# Junctionless double-gate transistor: the oxide term in the drain current

The drain current of a partly depleted junctionless transistor is an integral over the channel voltage, and it turns into a cubic polynomial when the depletion depth is taken as the variable. **The attempt in Section 2 is wrong.** It leaves the gate oxide out of that change of variable, and its equations are labelled (W1) to (W3). The correct current is given by equations (10) and (11).

## 1. Starting point

### Device and conventions

An n-type fin of thickness $t=2a$ and permittivity $\varepsilon_s$ has a gate on each of its two side walls. The gated height is $W$ and the gate length is $L$. Both gates are at the voltage $V_G$, and each has the oxide capacitance per unit area $C_{ox}=\varepsilon_{ox}/t_{ox}$.

The coordinate $y$ runs from the source at $y=0$ to the drain at $y=L$. The channel voltage $V(y)$ is the potential of the undepleted core of the fin, with $V(0)=0$ and $V(L)=V_{DS}\ge 0$. The elementary charge $q$ is positive, and the current $I$ is positive when it flows into the drain. The gate bias is written as

$$u=V_{FB}-V_G ,$$

where $V_{FB}$ is the gate voltage that gives flat bands at the source. A larger $u$ means a more negative gate and more depletion.

### Premises

1. The donor density $N$ is uniform and the donors are fully ionised.
2. Each wall carries a depletion layer of depth $x(y)$ with an abrupt edge. The layer holds no mobile carriers, and the core between the layers is neutral, with electron density $N$.
3. The channel is gradual: Poisson's equation is solved across the fin at each $y$, with the derivatives along $y$ left out.
4. Electrons drift through the core with a constant mobility $\mu$. The state is steady, with no gate current, generation or recombination.
5. There is no series resistance and no bias-dependent charge in the oxide or at the interface. Fixed charge is included in $V_{FB}$.

### Electrostatics

Let $z$ be the distance from one wall into the fin. The field vanishes at the depletion edge, so by Gauss's law its magnitude in the layer is $qN(x-z)/\varepsilon_s$. Integrating from $z=0$ to $z=x$ puts the wall at a potential $qNx^2/(2\varepsilon_s)$ below the core. The layer holds the charge $qNx$ per unit area, which adds a drop $qNx/C_{ox}$ across the oxide. The two drops together make up the voltage between core and gate, counted from flat band:

$$u+V=\Phi(x),\qquad \Phi(x)=qN\left(\frac{x^2}{2\varepsilon_s}+\frac{x}{C_{ox}}\right). \tag{1}$$

Define the length $\ell=\varepsilon_s/C_{ox}$, the thickness of semiconductor that has the same capacitance as the oxide. The non-negative root of (1) is

$$x=\sqrt{\ell^2+\frac{2\varepsilon_s(u+V)}{qN}}-\ell . \tag{2}$$

The depth $x_S$ at the source follows from $V=0$, and the depth $x_D$ at the drain from $V=V_{DS}$. The two depletion layers meet when $x=t/2$, which happens when $u+V$ reaches the pinch-off voltage

$$V_P=\Phi(t/2)=\frac{qNt^2}{8\varepsilon_s}+\frac{qNt}{2C_{ox}} . \tag{3}$$

We work in the range $u\ge0$ and $u+V_{DS}\le V_P$, that is, $0\le x_S\le x_D\le t/2$. A current "at pinch-off" means the limit $x_D\to t/2$.

### Transport

The core has the cross-section $W(t-2x)$ and the conductivity $q\mu N$, so $I=q\mu NW(t-2x)\,dV/dy$. By premise 4 the current is the same at every $y$. Integrating from source to drain gives

$$I=\frac{q\mu NW}{L}\int_0^{V_{DS}}(t-2x)\,dV . \tag{4}$$

Equations (1) to (4) are correct, and both the wrong and the mended derivation start from them.

### The model fin

The setting is a silicon carbide fin 100 nm thick, doped with 5 × 10¹⁷ cm⁻³ donors that are taken as fully ionised at 500 K. We represent it by a model with the assumed parameters below. All computed numbers belong to this model and are not properties of silicon carbide.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the fin | 10 |
| Relative permittivity of the oxide | 4 |
| Oxide thickness $t_{ox}$ | 15 nm |
| Mobility $\mu$ at the operating temperature | 100 cm²/(V s) |
| Gated height $W$ | 500 nm |
| Gate length $L$ | 2000 nm |

The temperature acts through the premise of full ionisation and through the values of $\mu$ and $V_{FB}$, and $V_{FB}$ drops out once the bias is stated as $u$. The model has $\ell$ = 37.5 nm and $V_P$ = 2.83 V. At pinch-off, 1.13 V lies across the depletion layer and 1.70 V across the oxide. Our reference bias is $u$ = 1 V with $V_{DS}$ = 1.5 V, which is inside the working range.

## 2. The attempt (wrong)

**Step 1: find the limits.** Equation (2) turns the limits $V=0$ and $V=V_{DS}$ into $x_S$ and $x_D$. At the reference bias they are 22.6 nm and 45.8 nm.

**Step 2: change the variable.** The attempt argues that the gate voltage is fixed, so a rise in channel voltage goes into the depletion layer. That layer holds the voltage $qNx^2/(2\varepsilon_s)$, and the attempt therefore writes

$$dV=\frac{qN}{\varepsilon_s}\,x\,dx . \qquad\text{(wrong)} \tag{W1}$$

**Step 3: integrate.** Putting (W1) into (4) gives the integrand $(t-2x)\,x/\varepsilon_s$, and hence

$$I_w=\frac{2\mu Wq^2N^2}{L}\,\bigl[F_w(x_D)-F_w(x_S)\bigr], \qquad\text{(wrong)} \tag{W2}$$

$$F_w(x)=\frac{t\,x^2}{4\varepsilon_s}-\frac{x^3}{3\varepsilon_s} . \qquad\text{(wrong)} \tag{W3}$$

**Step 4: evaluate.** At the reference bias this yields the wrong answer $I_w$ = 4.15 µA.

Several checks fail to expose the mistake. The expression has the dimension of a current and vanishes at $V_{DS}=0$. Its derivative $F_w'=(a-x)x/\varepsilon_s$ is positive for $0<x<a$, so the current rises with drain voltage. The same derivative vanishes at $x=a$, so the output curve flattens at the correct drain voltage, $V_P-u$. The result even changes with oxide thickness, because the limits from (2) contain $\ell$.

## 3. The symptom: an undepleted fin that does not conduct

Take $V_{DS}\to0$. The depletion depth is then $x_S$ along the whole channel, and the core is a uniform resistor of length $L$ and cross-section $W(t-2x_S)$. Ohm's law gives its conductance without any change of variable:

$$G=G_0\left(1-\frac{x_S}{a}\right),\qquad G_0=\frac{q\mu NWt}{L} . \tag{5}$$

Any formula for the current must have this initial slope. To find the slope of (W2), differentiate (2):

$$\frac{dx}{dV}=\frac{\varepsilon_s}{qN(x+\ell)} . \tag{6}$$

The chain rule, with $x_D\to x_S$, then gives

$$G_w=G_0\left(1-\frac{x_S}{a}\right)\frac{x_S}{x_S+\ell} . \tag{7}$$

The last factor has no counterpart in (5). At flat band, $x_S=0$, it makes the conductance vanish. **The attempt predicts zero conductance for a fin that is full of electrons from wall to wall.** Ohm's law gives the same fin its largest conductance in the working range, $G_0$ = 20.0 µA/V.

The shape of the output curve shows the same fault. At flat band and small drain voltage, (1) gives $x_D\simeq C_{ox}V_{DS}/(qN)$, and the leading term of (W2) is

$$I_w\simeq\frac{\mu Wt\,C_{ox}^2}{2\varepsilon_sL}\,V_{DS}^2 .$$

The curve leaves the origin as a parabola, whereas a resistor gives a straight line.

The gate also acts in the wrong direction over part of the range. The dependence of (7) on depth has the derivative

$$\frac{d}{dx}\,\frac{(a-x)x}{x+\ell}=\frac{a\ell-2\ell x-x^2}{(x+\ell)^2},$$

which is positive until $x^2+2\ell x=a\ell$. Equation (1) can be written as $\Phi=qN(x^2+2\ell x)/(2\varepsilon_s)$, so $G_w$ peaks at the gate bias

$$u^*=\frac{qNa\ell}{2\varepsilon_s}=\frac{qNt}{4C_{ox}} .$$

In the model $u^*$ = 0.848 V. Between flat band and this bias, the attempt says that removing electrons from the fin makes it conduct better. With a constant mobility that contradicts (5), which falls steadily as $x_S$ grows.

The conductance of the model fin at $V_{DS}\to0$ is plotted against $u$ from flat band to pinch-off, with $\ell$ = 37.5 nm held fixed. Ohm's law (5) falls steadily from $G_0$ = 20.0 µA/V, whereas the attempt (7) starts at zero and rises to only 4.18 µA/V at $u^*$ before it turns down. The wrong curve stays below the correct one until both vanish at $V_P$ = 2.83 V.

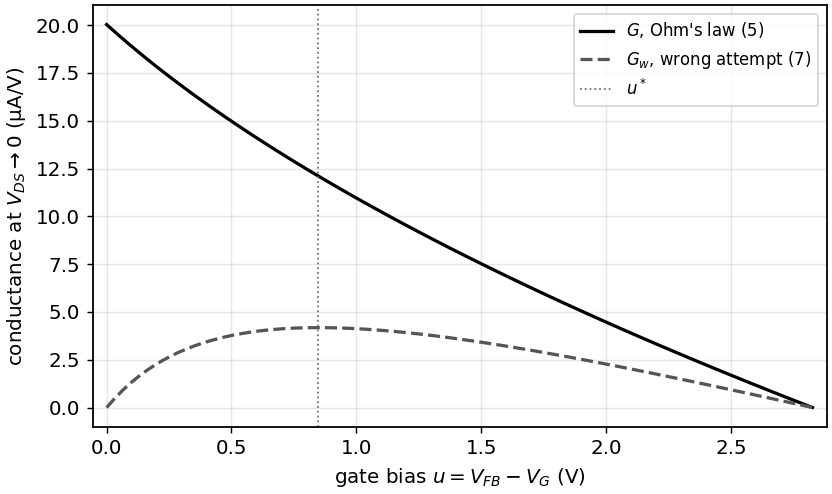

| $u$ (V) | $x_S$ (nm) | $G$ from Ohm's law (µA/V) | $G_w$, wrong (µA/V) |
|---|---|---|---|
| 0 | 0 | 20.0 | 0 |
| 0.1 | 2.84 | 18.9 | 1.33 |
| 0.848 | 19.8 | 12.1 | 4.18 |
| 2 | 38.8 | 4.47 | 2.27 |
| 2.83 | 50 | 0 | 0 |

## 4. The faulty line

The fault is in (W1). The limits in Step 1 are right, and Step 3 integrates correctly what it is given. Differentiating the whole of (1) at fixed gate voltage gives

$$dV=qN\left(\frac{x}{\varepsilon_s}+\frac{1}{C_{ox}}\right)dx=\frac{qN}{\varepsilon_s}\,(x+\ell)\,dx . \tag{8}$$

Line (W1) has lost the term $1/C_{ox}$.

The argument in Step 2 confuses a fixed gate potential with a fixed potential at the wall of the fin. The wall is at $\psi_s=V-qNx^2/(2\varepsilon_s)$, and (W1) is the statement $d\psi_s=0$. But a deeper depletion layer holds more charge, more charge needs a larger field in the oxide, and the wall potential therefore rises by $d\psi_s=qN\,dx/C_{ox}$.

Equation (8) describes two capacitances per unit area in series, $\varepsilon_s/x$ for the depletion layer and $C_{ox}$ for the oxide, both receiving the charge $qN\,dx$. The depletion layer takes the fraction $x/(x+\ell)$ of a voltage step, and the oxide takes the rest. This fraction is the stray factor in (7). At flat band the depletion layer has no thickness and the oxide takes the whole of the first step, which is why the attempt loses the entire conductance there.

You can catch the slip before integrating the current, because the differential must add up to the applied voltage between the two limits. Line (W1) gives

$$\int_{x_S}^{x_D}\frac{qN}{\varepsilon_s}\,x\,dx=V_{DS}-\frac{qN}{C_{ox}}\,(x_D-x_S).$$

At the reference bias this accounts for 0.715 V of the applied 1.5 V. The missing 0.785 V is the change in the oxide drop between source and drain.

Removing the oxide term from the limits as well would make them consistent with (W1), but it would describe a different device, with $\ell=0$. By (3), that device pinches off at 1.13 V instead of 2.83 V. The repair has to be made in the differential.

## 5. The mended derivation

Insert (8) into (4) and write $t-2x=2(t/2-x)$:

$$I=\frac{2\mu Wq^2N^2}{L}\int_{x_S}^{x_D}\left(\frac t2-x\right)\left(\frac{x}{\varepsilon_s}+\frac{1}{C_{ox}}\right)dx . \tag{9}$$

The substitution is allowed because $\Phi'(x)>0$ throughout the range, so each channel voltage belongs to one depth. Multiplied out, the integrand is

$$\frac t2\left(\frac{x}{\varepsilon_s}+\frac{1}{C_{ox}}\right)-\frac{x^2}{\varepsilon_s}-\frac{x}{C_{ox}} .$$

Integrating term by term gives the **correct drain current**:

$$I=\frac{2\mu Wq^2N^2}{L}\,\bigl[F(x_D)-F(x_S)\bigr], \tag{10}$$

$$F(x)=\frac t2\left(\frac{x^2}{2\varepsilon_s}+\frac{x}{C_{ox}}\right)-\frac{x^3}{3\varepsilon_s}-\frac{x^2}{2C_{ox}} . \tag{11}$$

It holds under premises 1 to 5 for $0\le x_S\le x_D\le t/2$, with the depths taken from (2). At the reference bias it gives $I$ = 9.12 µA. Numerical integration of (4) directly over the channel voltage, with no change of variable, gives 9.12 µA.

### The symptoms are gone

The derivative of (11) is $F'=(a-x)(x+\ell)/\varepsilon_s$, and its factor $x+\ell$ cancels the one in (6). By (2), raising $V_G$ changes each depth as much as lowering $V$ by the same amount does. The two slopes of the current are therefore

$$\frac{\partial I}{\partial V_{DS}}=G_0\left(1-\frac{x_D}{a}\right),\qquad \frac{\partial I}{\partial V_G}=G_0\,\frac{x_D-x_S}{a} . \tag{12}$$

The first reduces to Ohm's law (5) as $V_{DS}\to0$ and vanishes at pinch-off. The second is positive for $V_{DS}>0$, so a more negative gate lowers the current throughout the working range.

Setting $x_D=a$ in (9) gives the current at pinch-off in factored form:

$$I_P=\frac{\mu Wq^2N^2}{3\varepsilon_sL}\,(a-x_S)^2\,(a+2x_S+3\ell). \tag{13}$$

The attempt gives the same expression without the term $3\ell$.

## 6. The size of the error

### At any bias

Subtracting (W3) from (11) leaves $F-F_w=x(t-x)/(2C_{ox})$. The current that the attempt misses is then

$$I-I_w=\frac{\mu Wq^2N^2}{LC_{ox}}\,(x_D-x_S)(t-x_S-x_D). \tag{14}$$

Both brackets are positive for $V_{DS}>0$ in the working range, so the attempt underestimates the current. The difference vanishes as $C_{ox}\to\infty$, which means that a test in the limit of zero oxide thickness cannot reveal the slip.

For the relative error, note that the correct integrand is proportional to $(a-x)(x+\ell)$ and the wrong one, with the same prefactor, to $(a-x)x$. Dividing both integrals by $\int(a-x)\,dx$ gives

$$\frac{I_w}{I}=\frac{\bar x}{\bar x+\ell}, \tag{15}$$

where $\bar x$ is the mean depletion depth weighted by the half-width of the core:

$$\bar x=\frac{\int_{x_S}^{x_D}x(a-x)\,dx}{\int_{x_S}^{x_D}(a-x)\,dx}=\frac{3a(x_S+x_D)-2(x_S^2+x_Sx_D+x_D^2)}{3(2a-x_S-x_D)} . \tag{16}$$

The assumed mobility, height and length cancel in (15). The weight is non-negative, so $\bar x$ lies between $x_S$ and $x_D$ and is smaller than $a$. It follows that

$$0<\frac{I_w}{I}<\frac{a}{a+\ell} . \tag{17}$$

The ratio approaches zero at flat band with vanishing drain voltage. It approaches the upper bound when the gate has nearly closed the channel at the source. At pinch-off (16) reduces to $\bar x=(a+2x_S)/3$, and at flat band this gives $I_w/I=a/(a+3\ell)$, in agreement with (13).

### In the model fin

The table compares (10) with (W2). Rows marked P are at pinch-off, where $V_{DS}=V_P-u$, and the fourth row is the reference bias.

| $u$ (V) | $V_{DS}$ (V) | $x_S$ (nm) | $x_D$ (nm) | $I$ (µA) | $I_w$, wrong (µA) | $I_w/I$ |
|---|---|---|---|---|---|---|
| 0 | 0.1 | 0 | 2.84 | 1.95 | 0.0703 | 0.0361 |
| 0 | 2.83 (P) | 0 | 50 | 24.5 | 7.55 | 0.308 |
| 1 | 0.1 | 22.6 | 24.5 | 1.06 | 0.409 | 0.386 |
| 1 | 1.5 | 22.6 | 45.8 | 9.12 | 4.15 | 0.456 |
| 1 | 1.83 (P) | 22.6 | 50 | 9.39 | 4.31 | 0.459 |
| 2 | 0.827 (P) | 38.8 | 50 | 1.81 | 0.961 | 0.532 |

At the reference bias $\bar x$ = 31.4 nm, and the attempt is low by 54.4 %. At flat band and pinch-off it is low by 69.2 %. In the first row the correct current is 27.7 times the wrong one. By (17), the shortfall exceeds 42.9 % at every bias in the working range that carries a current.

No constant rescaling of the mobility repairs (W2), because the ratio (15) depends on bias. Matching (W2) to the correct current at one bias, with all other parameters known, returns the apparent mobility $\mu(1+\ell/\bar x)$. This is 2770 cm²/(V s) for the first row and 188 cm²/(V s) for the last, although the model has the constant value 100 cm²/(V s). The slip would thus appear in a fit as a mobility that falls with increasing depletion.

### Dependence on the oxide

The shortfall $1-I_w/I$ equals $3\ell/(a+3\ell)$ at flat band and pinch-off, and its lower bound over all biases is $\ell/(a+\ell)$. Neither expression contains the doping. The next table evaluates both for the model oxide and for two other assumed thicknesses, each device being taken to its own pinch-off voltage.

| $t_{ox}$ (nm) | $\ell$ (nm) | Shortfall at flat band and pinch-off (%) | Lower bound on the shortfall (%) |
|---|---|---|---|
| 5 | 12.5 | 42.9 | 20 |
| 15 | 37.5 | 69.2 | 42.9 |
| 30 | 75 | 81.8 | 60 |

Keeping the shortfall at flat band and pinch-off below a fraction $\delta$ requires $\ell<a\delta/[3(1-\delta)]$. For $\delta$ = 10 %, the model fin would need an oxide thinner than 0.74 nm. Even then, (7) gives zero conductance at flat band for any $\ell>0$, while (10) gives the value $G_0$ that Ohm's law requires.